Appendix: Free-molecular drag between a rotating wafer stage and a fixed plate

A.1 Problem

A flat circular wafer stage turns about its axis above a fixed parallel plate. The gap contains nitrogen. Both surfaces are held at the same temperature.

Given data:
• normal pressure of the gas in the gap, p = 0.01 Pa
• temperature, T = 295 K
• molecular mass of nitrogen, m = 28.01 amu
• stage radius, R = 150 mm
• gap width, d = 2 mm
• rotation frequency, f = 5 revolutions per second

Assumed model parameters:
• tangential momentum accommodation coefficient of the stage, s₁ = 0.9
• tangential momentum accommodation coefficient of the fixed plate, s₂ = 0.8
• hard-sphere diameter of the molecules, δ = 0.37 nm

Find:
(a) the mean free path and its ratio to the gap width;
(b) the shear stress at the rim of the stage;
(c) the drag torque on the face of the stage that borders the gap, and the power needed to overcome it;
(d) the factor by which the torque changes if the fixed plate is replaced by one with half the accommodation coefficient, an assumed s₂′ = 0.4.

A.2 Premises and conventions

Molecules cross the gap without colliding with each other. At each surface a fraction s of the arriving molecules is re-emitted diffusely: these molecules leave with a Maxwell distribution at temperature T, centred on the velocity of the surface. The remaining fraction 1 − s is reflected specularly and keeps its tangential velocity. This is Maxwell's boundary condition, and s is then the tangential momentum accommodation coefficient. At least one of the two coefficients is nonzero.

Each narrow ring of the stage is treated as part of a pair of extended parallel plates, with relative speed U equal to the local speed of the ring. Edge effects are left out of the model. The x axis points along the local motion of the stage and the z axis along the normal. The stress P is a magnitude: the gas pulls the fixed plate along +x and the stage along −x.

A.3 Solution

(a) Mean free path

For a hard-sphere gas in equilibrium,

λ = kT / (√2 π δ² p) = 0.670 m.

The ratio to the gap width is λ/d = 335. The mean free path also exceeds the stage diameter of 300 mm. The collisionless model is adopted on this basis.

(b) Shear stress

Step 1: the number of molecules that strike a surface.
Specular reflection only reverses the normal velocity v_z. Diffuse emission returns molecules with the normal velocities of a Maxwell distribution at T. A Maxwell distribution of v_z at T is therefore stationary between the plates, whatever their tangential motion. With total number density n, the flux toward either plate is

Γ = n ∫₀^∞ v_z √(m/(2πkT)) exp(−m v_z²/(2kT)) dv_z = n √(kT/(2πm)).

The normal pressure is the average of n m v_z² over the whole distribution, which gives p = nkT. Eliminating n yields

Γ = p / √(2πmkT) = 2.90 × 10²⁰ m⁻² s⁻¹.

The mass flux in each direction is

mΓ = p √(m/(2πkT)) = 1.35 × 10⁻⁵ kg m⁻² s⁻¹.

Step 2: the tangential velocities of the two streams.
Let u₁ be the mean x velocity of the molecules leaving the stage, and u₂ that of the molecules leaving the fixed plate, both averaged over the flux. Without collisions, each stream reaches the opposite surface with its mean velocity unchanged. The boundary conditions give

u₁ = s₁U + (1 − s₁)u₂,
u₂ = (1 − s₂)u₁.

Substituting the second equation into the first gives

u₁[1 − (1 − s₁)(1 − s₂)] = s₁U.

The bracket equals s₁ + s₂ − s₁s₂, so that

u₁ = s₁U / (s₁ + s₂ − s₁s₂),
u₂ = (1 − s₂)s₁U / (s₁ + s₂ − s₁s₂).

Step 3: the momentum balance.
The fixed plate receives tangential momentum mΓu₁ per unit area and time, and gives back mΓu₂. The difference is the shear stress:

P = mΓ(u₁ − u₂) = A p √(m/(2πkT)) U,

A = s₁s₂ / (s₁ + s₂ − s₁s₂).

The gap width has dropped out: at fixed p and T, neither the flux nor the two mean velocities depend on d. The stress is proportional to U, and no expansion in U was needed.

Step 4: numbers at the rim.
The angular speed is ω = 2πf = 31.4 s⁻¹, and the rim speed is

U(R) = ωR = 4.71 m/s.

The accommodation factor is

A = (0.9 × 0.8) / (0.9 + 0.8 − 0.9 × 0.8) = 0.735.

The two streams at the rim have mean tangential velocities u₁ = 4.33 m/s and u₂ = 0.866 m/s. The stress is

P(R) = A · mΓ · U(R)
= 0.735 × (1.35 × 10⁻⁵ kg m⁻² s⁻¹) × (4.71 m/s)
= 4.67 × 10⁻⁵ Pa.

The units agree, since kg m⁻² s⁻¹ times m s⁻¹ is kg m⁻¹ s⁻², which is Pa.

(c) Torque and power

At radius r the local speed is ωr, so the stress is P(r) = P(R) r/R. A ring of width dr has area 2πr dr and lever arm r. The magnitude of the drag torque is

M = ∫₀^R r P(r) 2πr dr = (2πP(R)/R) ∫₀^R r³ dr = (π/2) R³ P(R).

With R = 0.150 m,

M = (π/2) × (0.150 m)³ × (4.67 × 10⁻⁵ Pa) = 2.47 × 10⁻⁷ N m.

The power that keeps the stage turning at constant speed against this torque is

W = Mω = (2.47 × 10⁻⁷ N m) × (31.4 s⁻¹) = 7.77 × 10⁻⁶ W.

Since M is proportional to ω, W is proportional to ω².

(d) A fixed plate with lower accommodation

Dividing the numerator and denominator of A by s₁s₂ gives

1/A = 1/s₁ + 1/s₂ − 1.

With s₂′ = 0.4 in place of s₂, the factor becomes A′ = 0.383. At unchanged p, T and ω the torque is proportional to A, hence

M′/M = A′/A = 0.521,
M′ = 1.29 × 10⁻⁷ N m.

Halving s₂ thus leaves more than half of the torque. The reason follows from the expression for 1/A. Halving s₂ doubles the term 1/s₂ but leaves the term 1/s₁ − 1 unchanged. That term is positive for s₁ < 1, so 1/A grows by less than a factor of 2. For s₁ = 1 the term vanishes, A equals s₂, and the torque would be halved.

s₂ is varied from 0 to 1 in the plot of the accommodation factor A, to which the torque is proportional at fixed p, T and ω; the curves hold s₁ at 1, 0.9 and 0.5. For s₁ = 1 the curve is a straight line through the origin. For the smaller values of s₁ it bends over, so that A falls by less than half between the two marked values of s₂.

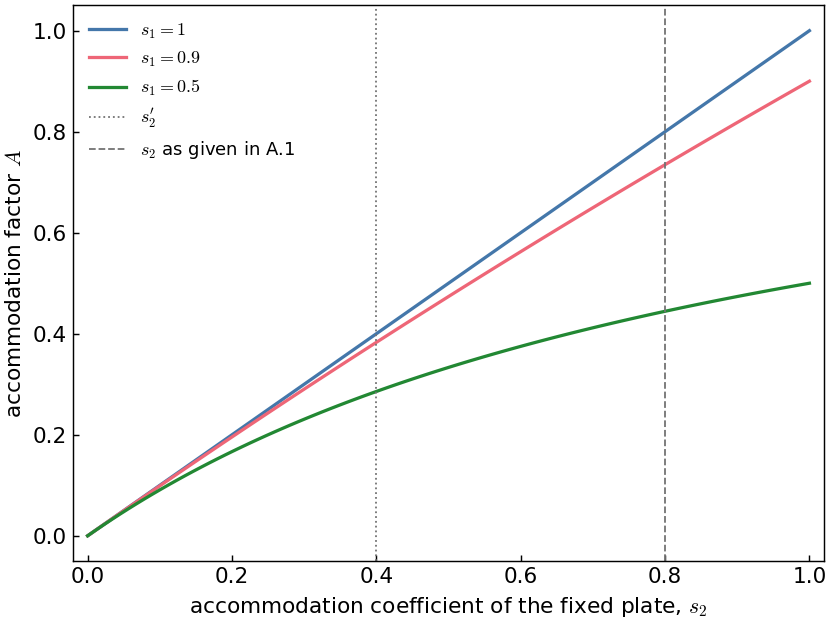

A.4 Results

(a) λ = 0.670 m and λ/d = 335
(b) P(R) = 4.67 × 10⁻⁵ Pa
(c) M = 2.47 × 10⁻⁷ N m and W = 7.77 × 10⁻⁶ W
(d) M′/M = 0.521

These values belong to the model with the assumed accommodation coefficients and molecular diameter. The diameter enters the mean free path alone; the stress, torque and power do not contain it.